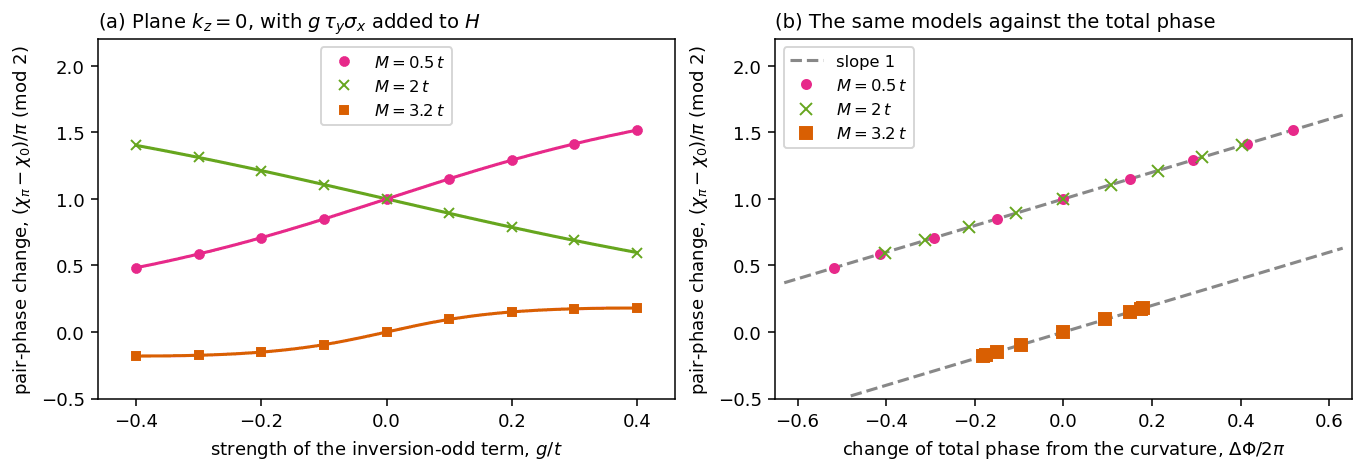

Two electrons share each cell of a model crystal. Follow the average position of each one along $x$ while the momentum along $y$ goes from $0$ to $\pi$. Time-reversal symmetry makes the two positions coincide at the start and again at the end, up to whole cells. In between they may part.

There are two ways to ask how far the pair has moved. The first looks only at the ends: note where the partners meet at the start, where they meet at the finish, and double the shift, since there are two of them. This is the vertical axis of both panels, in cells. A meeting point is known only up to a whole cell, so the doubled shift is known only up to two.

The second ignores the meeting points. It adds up a local twisting of the electron states, the Berry curvature, over all momenta between the two ends. That gives the pair's net travel, the horizontal axis of panel (b).

In panel (a), $g$ is the strength of a term that spoils the crystal's inversion symmetry but keeps time reversal, and $M$ is an energy that selects the model, both in units of the hopping energy $t$. As $g$ grows, the green curve falls while the magenta one rises. In panel (b) both fall on one dashed line, the green crosses now running from right to left. The orange squares keep to the other line. Along either line, an extra bit of net travel changes the end-point answer by the same amount.

The vertical step between the lines records what the partners did on the way. Take green at $g=0$. One partner moves half a cell forward, the other half a cell back: no net travel, yet they finish one cell apart, each meeting a copy of the other in a neighbouring cell. That separation must be a whole number of cells, so it cannot drift while the energy gap stays open, as it does here.

Now go to the leftmost green cross in (b). The net travel is about $-0.4$ cells and the separation is still one, so the individual moves are $+0.3$ and $-0.7$. Double either one. The results differ by exactly two cells, so they count as the same answer, and the right-hand end of the green curve in (a) shows it.

The leftmost magenta point in (a) shows why both quantities are needed. Its height is about as far from 0 as from 1, so the meeting points alone do not say whether the partners separated by an odd number of cells. Subtract its net travel, read from (b), and a whole number remains. Odd means that this plane of momenta is topologically non-trivial, even that it is trivial, and the test works without the inversion symmetry that the usual shortcut, counting parities, requires.